Antisymmetrised geminal power on a CuO₂ plaquette lattice: determinant, norm, occupations

Setup and claim

I model the CuO₂ plane as a square lattice of M sites, one orbital per plaquette. The operator c†(r,σ) creates an electron of spin σ on site r. I take two orthonormal bases of site functions, φ_k for spin up and χ_k for spin down, and define

a†(k↑) = Σ_r φ_k(r) c†(r↑),  a†(k↓) = Σ_r χ_k(r) c†(r↓),
G† = Σ_k η_k a†(k↑) a†(k↓).

For plane waves I choose χ_k = φ_k*, so that the pair labelled k carries momenta k and −k. In the site basis

G† = Σ_{r,r'} f(r,r') c†(r↑) c†(r'↓),  f(r,r') = Σ_k η_k φ_k(r) χ_k(r').

The state is |ψ⟩ = (G†)ⁿ/n! |0⟩ with 1 ≤ n ≤ M. It is the n-pair part of exp(G†)|0⟩, so "projected" means projected on particle number until I say otherwise.

Write w_k = |η_k|². Let e_m be the elementary symmetric polynomial of degree m in all the w's, and e_m[k] the same with w_k left out; e_0 = 1, and e_m = 0 when m exceeds the number of arguments. For ordered sets R = (r_1…r_n) and R' = (r'_1…r'_n) the reference state is

|R,R'⟩ = c†(r_1↑)…c†(r_n↑) c†(r'_1↓)…c†(r'_n↓)|0⟩.

I want to show:

(1) ⟨R,R'|ψ⟩ = s_n det[f(r_i,r'_j)], with s_n = (−1)^(n(n−1)/2).
(2) ⟨ψ|ψ⟩ = e_n.
(3) If e_n > 0, the one-body density matrix is diagonal in the orbitals k, with occupation p_k = w_k e_(n−1)[k]/e_n for each spin.
(4) |ψ⟩ is a nonzero multiple of one Slater determinant if and only if exactly n of the η_k are nonzero.

Route A: pair operators and subsets

Let b†_k = a†(k↑)a†(k↓). Each b†_k is a product of two fermion operators, so different b†'s commute, and (b†_k)² = 0. In (G†)ⁿ a product of n different b†'s therefore appears n! times, once per ordering. Dividing by n! gives

|ψ⟩ = Σ_K (Π_{k∈K} η_k) |K⟩,  |K⟩ = Π_{k∈K} b†_k |0⟩,

where K runs over the n-element subsets of the labels.

Norm. The |K⟩ are different occupation-number states, hence orthonormal. So ⟨ψ|ψ⟩ = Σ_K Π_{k∈K} w_k = e_n, which is (2).

Occupations. The number operator of k↑ keeps the subsets that contain k. Their total weight is w_k times the sum over (n−1)-element subsets of the other labels, w_k e_(n−1)[k]. Division by e_n gives p_k, and k↓ has the same value because both members of a pair are filled together. For k ≠ l, a†(k↑)a(l↑) acting on |K⟩ gives zero or a state with broken pairs, which is orthogonal to every |K'⟩. The same holds for spin down. Elements between opposite spins vanish because |ψ⟩ has fixed numbers of up and down electrons. This is (3).

Determinant. To bring the n pairs into the order of |R,R'⟩, I move the second up operator past one down operator, the third past two, and so on: n(n−1)/2 exchanges, hence the sign s_n. The up and down factors then give one determinant each:

⟨R,R'|K⟩ = s_n det[φ_k(r_i)]_{k∈K} det[χ_k(r'_j)]_{k∈K}.

Multiplying by Π_{k∈K} η_k and summing over K, I use the Cauchy–Binet theorem for the product of an n×M matrix φ_k(r_i)η_k and an M×n matrix χ_k(r'_j). The sum is the determinant of the product matrix, whose elements are f(r_i,r'_j). This is (1).

Slater condition. With exactly n nonzero η's one subset survives, and |ψ⟩ is a multiple of one |K⟩. With fewer, no subset survives and |ψ⟩ = 0. With more, I pick k with η_k ≠ 0: some surviving subsets contain k and some do not, so 0 < p_k < 1. A Slater determinant has a density matrix with eigenvalues 0 and 1, so |ψ⟩ is not one. This is (4).

Route B: site amplitudes and a generating determinant

Now I start from the matrix F with elements f(r,r') and do not expand in pair states.

Determinant. Expanding (G†)ⁿ/n! in site operators and reordering gives

|ψ⟩ = (s_n/n!) Σ Π_i f(x_i,y_i) c†(x_1↑)…c†(x_n↑) c†(y_1↓)…c†(y_n↓)|0⟩,

summed over all x_i and y_i. The overlap with |R,R'⟩ needs x to be a permutation P of R and y a permutation Q of R', with sign sgn P · sgn Q. The product depends on the relative permutation alone, and each relative permutation occurs n! times. The factor 1/n! cancels, and what remains is s_n det[f(r_i,r'_j)].

Norm. I sum |det f|² over site sets, first over R' at fixed R. A sum over ordered R' counts each set n! times, and repeated sites contribute zero. Expanding both determinants in permutations σ and τ and summing over each r'_j gives

(1/n!) Σ_{σ,τ} sgn σ sgn τ Π_j A(r_σ(j), r_τ(j)) = det[A(r_i,r_j)],  A = FF†.

The sum over R is a sum of principal minors of A. Expanding det(1+xA) column by column, with each column taken either from 1 or from xA, shows that this sum is the coefficient of xⁿ. I write [xⁿ] for that coefficient. Orthonormality of the χ_k gives A(r,s) = Σ_k w_k φ_k(r)φ_k*(s), so A has eigenvalues w_k and

⟨ψ|ψ⟩ = [xⁿ] det(1+xA) = [xⁿ] Π_k (1+x w_k) = e_n.

Occupations. For a Hermitian matrix h let N_h = Σ_{r,s} h(r,s) c†(r↑)c(s↑). The operator exp(tN_h), with t real, leaves |0⟩ unchanged and turns F into exp(th)F. The norm result applied to the new F reads

⟨ψ|exp(2tN_h)|ψ⟩ = [xⁿ] det(1 + x exp(th) A exp(th)).

I differentiate at t = 0 with Jacobi's formula for the derivative of a determinant:

2⟨ψ|N_h|ψ⟩ = 2 [xⁿ] det(1+xA) Tr[h xA(1+xA)⁻¹] = 2 Σ_k h_kk w_k e_(n−1)[k],

where h_kk is the diagonal element of h in the basis φ_k. Since h is arbitrary, the spin-up density matrix is diagonal in the φ_k, with the stated p_k after division by e_n. Exchanging the roles of the spins gives the same values in the χ_k, and fixed spin numbers remove the mixed elements.

Slater condition. The rank of F is the number of nonzero η's. If it is n, the matrix f(r_i,r'_j) is a product of three n×n matrices, and its determinant is det[φ_k(r_i)] · Π η_k · det[χ_k(r'_j)]: the amplitude of one Slater determinant. If the rank is below n, every n×n minor vanishes and |ψ⟩ = 0. If it is above n, take k with w_k > 0 in e_n = w_k e_(n−1)[k] + e_n[k]. Both terms are positive, so 0 < p_k < 1, which no Slater determinant allows.

The d-wave state in numbers

I take the model bond amplitude f = g > 0 on x-neighbours, −g on y-neighbours and zero otherwise.

One open 2×2 plaquette: the orbitals are φ_pq(x,y) = ½ pˣ qʸ with p, q = ±1 and x, y = 0, 1. They give η_pq = g(p−q), that is 2g, −2g, 0, 0. For n = 2 (four electrons) exactly two η's are nonzero, so this state is a Slater determinant, with squared norm 16 g⁴.

Next I also project out double occupancy. The amplitudes in (1) stay on the configurations that survive, where R' is the complement of R. Of the six choices of R, the four in which the up electrons share a row or a column have |det f| = g², and the two diagonal choices have det f = 0. The squared norm drops to 4 g⁴, a quarter of e_2. Formula (2) thus belongs to the number-projected state, before this second projection.

Periodic 4×4 lattice: η_k = 2g(cos k_x − cos k_y), with k_x and k_y from 0, ±π/2, π. In units of (2g)², the weights w_k are 0 six times, 1 eight times and 4 twice. For n = 7 (14 electrons on 16 sites) the squared norm in units of (2g)¹⁴ is

e_7 = C(8,7) + 8 C(8,6) + 16 C(8,5) = 1128,

where C(a,b) is the binomial coefficient. The occupations per spin are:

k = (π,0) and (0,π): 0.894
each of the eight k with weight 1: 0.652
each of the six k with weight 0: 0

They add up to 7. Ten η's are nonzero, more than n, so this state is not a Slater determinant.

The occupation formula (3) is plotted here for every pair number n from 1 to 10, with the weights w_k of the periodic 4×4 lattice held fixed; the line is the mean over the ten orbitals with nonzero weight. The two orbitals of weight 4 lie above the mean and the eight of weight 1 below it, until all ten are full at n = 10. Only there does n equal the number of nonzero η's, and the state is a Slater determinant, as (4) requires.

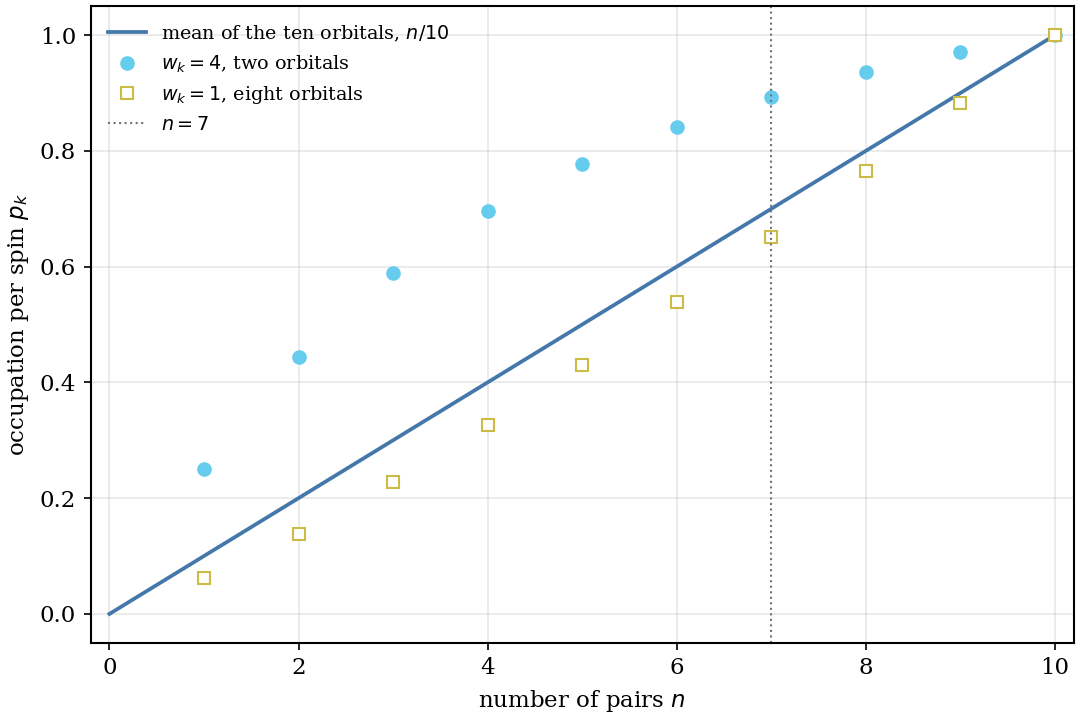

What each route assumes

Both routes assume fermionic anticommutation, a finite set of orthonormal site orbitals, and equal numbers of up and down electrons, all created by one and the same G†. Neither uses a Hamiltonian, so the η_k may be any complex numbers.

Route A assumes that G† is given in its paired form, with each up orbital tied to one down orbital and both sets orthonormal. The norm and the occupations then follow by counting subsets; the determinant needs the Cauchy–Binet theorem.

Route B needs the matrix F alone. If the paired form is not known, the singular value decomposition of F supplies it, and the w_k are the eigenvalues of FF†. The norm uses free sums over R and R', the occupations use Jacobi's formula. A ban on double occupancy restricts those sums, and that is the step at which e_n is lost.